# One-quarter rule for a crack turned along a crack-stop wall

## Problem

A redistribution layer of polyimide contains a long copper ring that serves as a crack stop. The side wall of the ring carries a polyimide collar of width $w$. The outer face of the collar, where it joins the surrounding polyimide, is called the seam. In the cross-section normal to the ring, a crack runs through the polyimide parallel to the layer and reaches the seam at a right angle. Its front is parallel to the ring, so the deformation is plane strain. The tip is in pure mode I.

Polyimide and collar form a model system with the same elastic constants and the same thermal expansion: Young's modulus 3 GPa and Poisson's ratio 0.34, both assumed. The other data are:

- Penetration of the collar costs an assumed toughness $\Gamma_p$ = 10 J/m².
- Two seams are compared, with assumed toughnesses $\Gamma_A$ = 1.8 J/m² and $\Gamma_B$ = 3.2 J/m². Each value is assumed to apply at phase angle $\pi/4$ and at smaller phase angles.
- A package model, which includes the copper, supplies the load at the tip. For a temperature drop of 100 K from the stress-free state, the energy release rate for straight growth is $G_{ref}$ = 2 J/m², and the constant stress parallel to the crack is $S_{ref}$ = 2 MPa.

Find:

1. whether the crack turns along each seam or enters the collar, and at which temperature drop;
2. whether a kink of assumed length $a$ = 1000 nm, instead of a vanishing one, changes the verdict;
3. how far the wall with seam B must be inclined for the crack to turn.

**Conventions.** The polar coordinates $r,\theta$ start at the tip of the parent crack, and $\theta=0$ points straight ahead. The parent crack has stress intensity factor $K$; a kink at angle $\theta$ has factors $k_1$ (opening) and $k_2$ (shear). The phase angle is $\psi=\arctan(k_2/k_1)$. The plane-strain modulus is $E'=E/(1-\nu^2)$. One kink forms, on one side. Its length is small against $w$ and against the parent crack, and the inelastic zone at its tip is small against $a$.

## Solution, as comments on its lines

### "The body is homogeneous."

*Comment: which wall is meant?* The wall in this problem is a seam between two equal polymers. The copper begins at distance $w$ behind it. Since $a\ll w$, the kink lies in a locally homogeneous body, and the copper acts on it through the load that the package model supplies.

A seam directly on the copper would violate this premise. The contrast is measured by

$$\alpha=\frac{E'_{Cu}-E'}{E'_{Cu}+E'},$$

which is zero in a homogeneous body. Compiled values for copper at room temperature (Blaschke) are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. For randomly oriented grains, the bulk modulus and the Reuss average of the shear modulus are

$$B=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

They give

$$E'_{Cu}=\frac{4\mu(3B+\mu)}{3B+4\mu},$$

which is 127 GPa, against $E'$ = 3.39 GPa for the polymer. Hence $\alpha$ = 0.948, and the derivation below does not cover a kink on bare copper.

### "Near the tip, the stresses follow from $K$."

*Comment: where do the powers of the cosine come from?* Take the Airy function

$$\phi=r^{3/2}\left[A\cos\frac{\theta}{2}+B_1\cos\frac{3\theta}{2}\right].$$

The second term is harmonic. The first is $r^2$ times the harmonic function $r^{-1/2}\cos(\theta/2)$. Both are therefore biharmonic. The stresses needed are

$$\sigma_{\theta\theta}=\frac{\partial^2\phi}{\partial r^2},\qquad \sigma_{r\theta}=-\frac{\partial}{\partial r}\left(\frac1r\frac{\partial\phi}{\partial\theta}\right).$$

On the crack faces, $\theta=\pm\pi$, the normal stress vanishes for any $A$ and $B_1$. The shear stress vanishes if $B_1=A/3$. The identity $\cos3x=4\cos^3x-3\cos x$ then contracts the bracket to one term:

$$\phi=\frac{4A}{3}\,r^{3/2}\cos^3\frac{\theta}{2}.$$

The definition $\sigma_{\theta\theta}=K/\sqrt{2\pi r}$ at $\theta=0$ fixes $A=K/\sqrt{2\pi}$. Differentiation gives

$$\sigma_{\theta\theta}=\frac{K}{\sqrt{2\pi r}}\cos^3\frac{\theta}{2},\qquad
\sigma_{r\theta}=\frac{K}{\sqrt{2\pi r}}\sin\frac{\theta}{2}\cos^2\frac{\theta}{2}.$$

### "The kink inherits these stresses as its own intensity factors."

*Comment: why may a stress ahead of the old tip be read as a factor at the new tip?* Before the kink exists, its future faces carry the traction $\sigma_{\theta\theta},\sigma_{r\theta}$. Cutting them free means adding the opposite traction on the faces. By superposition, the factors at the new tip are those produced by this face loading.

The leading approximation enters here: the response of the bent crack to the face loading is replaced by that of a straight semi-infinite crack in the direction of the kink. For such a crack, a pair of opposite forces $P$ per unit thickness, at distance $s$ behind the tip, produces the factor $P\sqrt{2/(\pi s)}$. This holds for normal and for shear forces in their respective modes.

Write either traction as $q/\sqrt{2\pi r}$. A point at $r$ lies $s=a-r$ behind the new tip, so

$$k=\sqrt{\frac2\pi}\int_0^a\frac{q}{\sqrt{2\pi r}}\frac{dr}{\sqrt{a-r}}
=\frac{q}{\pi}\int_0^a\frac{dr}{\sqrt{r(a-r)}}=q.$$

The last integral equals $\pi$ for every $a$. Thus the kink length cancels, and

$$k_1=K\cos^3\frac{\theta}{2},\qquad k_2=K\sin\frac{\theta}{2}\cos^2\frac{\theta}{2}.$$

### "The energy release rate falls by $\cos^4(\theta/2)$."

*Comment: why a fourth power, when $k_1^2$ has a sixth?* Irwin's relation in plane strain adds the two modes:

$$G_{kink}=\frac{k_1^2+k_2^2}{E'}
=\frac{K^2}{E'}\cos^4\frac{\theta}{2}\left[\cos^2\frac{\theta}{2}+\sin^2\frac{\theta}{2}\right].$$

Straight growth has $G=K^2/E'$. Therefore

$$\boxed{\frac{G_{kink}}{G}=\cos^4\frac{\theta}{2}}$$

At a perpendicular wall $\theta=\pi/2$, and the ratio is $1/4$. Opening and shear each contribute $1/8$. A calculation from the opening stress alone would lose half of the release rate.

*Comment: which seam toughness belongs in the rule?* The ratio of the factors is $k_2/k_1=\tan(\theta/2)$, so $\psi=\theta/2$. At the perpendicular wall $\psi=\pi/4$. The seam toughness must therefore be the value at this phase angle, as the data specify.

### "The crack turns if the seam is weaker than one quarter."

*Comment: why does a ratio decide, and not the load?* Let $G$ rise from a low value. The kink starts when $G/4=\Gamma_i$, that is, at $G=4\Gamma_i$, where $\Gamma_i$ is the seam toughness. Penetration starts at $G=\Gamma_p$. The threshold that is reached first selects the path. The crack turns if

$$4\Gamma_i<\Gamma_p\quad\Longleftrightarrow\quad\frac{\Gamma_i}{\Gamma_p}<\frac14.$$

The load cancels from this verdict, but it sets the temperature drop at which the crack moves. With temperature-independent constants and open crack faces, the elastic problem is linear. Then $K\propto\Delta T$ and $G=G_{ref}(\Delta T/\Delta T_{ref})^2$. The two thresholds become

$$\Delta T_{turn}=\Delta T_{ref}\sqrt{\frac{4\Gamma_i}{G_{ref}}},\qquad
\Delta T_{enter}=\Delta T_{ref}\sqrt{\frac{\Gamma_p}{G_{ref}}}.$$

The toughnesses and $G_{ref}$ are all in J/m², so the roots are pure numbers and the results are in kelvin.

| Seam | $\Gamma_i/\Gamma_p$ | $\Delta T_{turn}$ | $\Delta T_{enter}$ | Path |
|---|---|---|---|---|
| A | 0.180 | 190 K | 224 K | along the seam |
| B | 0.320 | 253 K | 224 K | into the collar |

**Answer to 1.** In the model, the crack turns along seam A at a drop of 190 K. With seam B it enters the collar at 224 K, before the seam threshold is reached.

### "The kink is short."

*Comment: short against what, besides the collar?* The next term of the parent field is the constant stress $S$ parallel to the crack. On a plane at angle $\theta$ it adds the normal traction $S\sin^2\theta$ and a shear traction of magnitude $|S\sin\theta\cos\theta|$. At the perpendicular wall, the normal part equals $S$ and the shear part vanishes. The same face-loading integral gives

$$\delta k_1=\sqrt{\frac2\pi}\int_0^a\frac{S\,dr}{\sqrt{a-r}}=S\sqrt{\frac{8a}{\pi}}.$$

This term grows as $\sqrt a$, whereas $k_1$ does not depend on $a$. Their ratio is the measure of shortness. At $\theta=\pi/2$, where $k_1=k_2=K/(2\sqrt2)$,

$$\eta=\frac{\delta k_1}{k_1}=\frac{2\sqrt2\,S}{K}\sqrt{\frac{8a}{\pi}},\qquad
\frac{G_{kink}}{G}=\frac{(1+\eta)^2+1}{8}.$$

The one-quarter rule returns for $\eta\to0$. Straight growth has $\theta=0$, where both tractions from $S$ vanish, so $G$ itself keeps its value.

At the reference drop, $K=\sqrt{E'G_{ref}}$ = 0.0824 MPa m$^{1/2}$. With $S_{ref}$ = 2 MPa and $a$ = 1000 nm, the correction is $\delta k_1$ = 0.00319 MPa m$^{1/2}$ and $\eta$ = 0.110. Since $S$ and $K$ are both proportional to $\Delta T$, this $\eta$ applies at every drop. The release-rate ratio becomes 0.279.

Since $k_2$ is unchanged and $\eta>0$, the phase angle $\arctan[1/(1+\eta)]$ is below $\pi/4$, within the range for which the seam toughnesses were assumed.

**Answer to 2.** The new limit still lies between the toughness ratios 0.180 and 0.320. Both verdicts stand. A tensile $S$ pulls the seam open, so the drop at which seam A starts to fail changes from 190 K to 180 K.

*Comment: how much error in the leading approximation could the verdicts tolerate?* Any value of $G_{kink}/G$ between those same two toughness ratios gives the same pair of paths. The verdicts therefore do not require the ratio to be precisely $1/4$.

### "For another wall angle, replace one quarter."

*Comment: which of the two directions along an inclined wall counts?* An inclined wall offers the directions $\theta$ and $\pi-\theta$, one on each side of the crack. Since $\cos^4(\theta/2)$ decreases from $0$ to $\pi$, the direction with the smaller angle has the larger release rate. Let $\theta$ be that angle, and let the tip remain in pure mode I with a vanishing kink. The crack turns if

$$\cos^4\frac{\theta}{2}>\frac{\Gamma_i}{\Gamma_p}
\quad\Longleftrightarrow\quad
\theta<2\arccos\left[\left(\frac{\Gamma_i}{\Gamma_p}\right)^{1/4}\right].$$

For seam B the limiting angle is 82.5°. The phase angle $\theta/2$ is then below $\pi/4$, within the range for which $\Gamma_B$ was assumed.

Kink angle $\theta$ runs from straight ahead to the perpendicular wall in the plot of $G_{kink}/G$, drawn for pure mode I and a vanishing kink, with the toughness ratios fixed at 0.180 for seam A and 0.320 for seam B. The curve stays above the level of seam A over the whole range, but it drops below that of seam B at 82.5°, shortly before the wall is perpendicular.

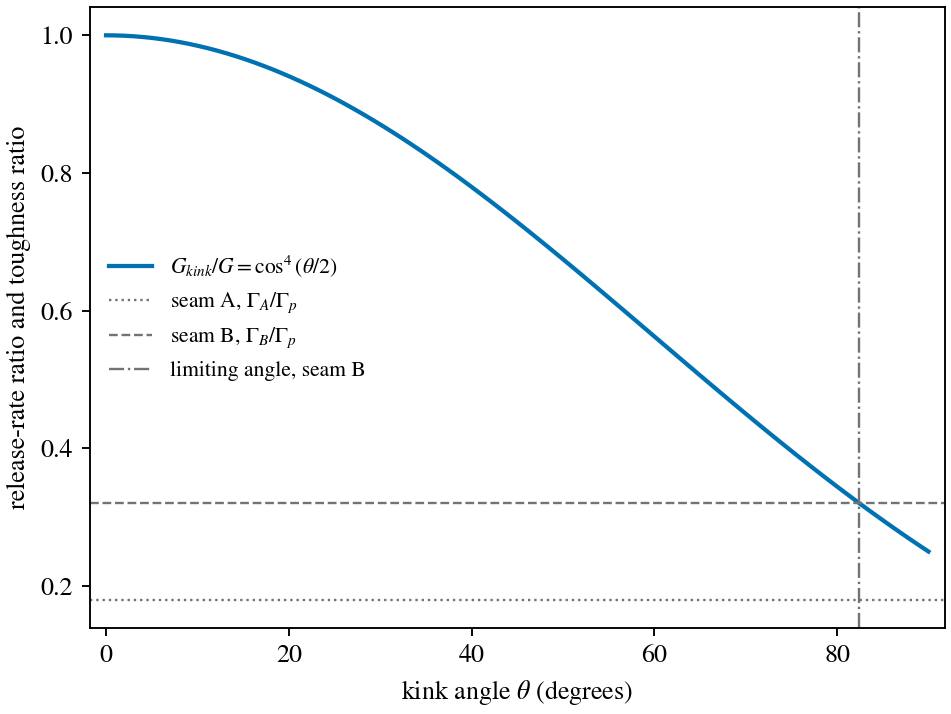

**Answer to 3.** The wall with seam B must be inclined by more than 7.55° from the perpendicular position. The crack then turns towards the side on which the wall leads forward.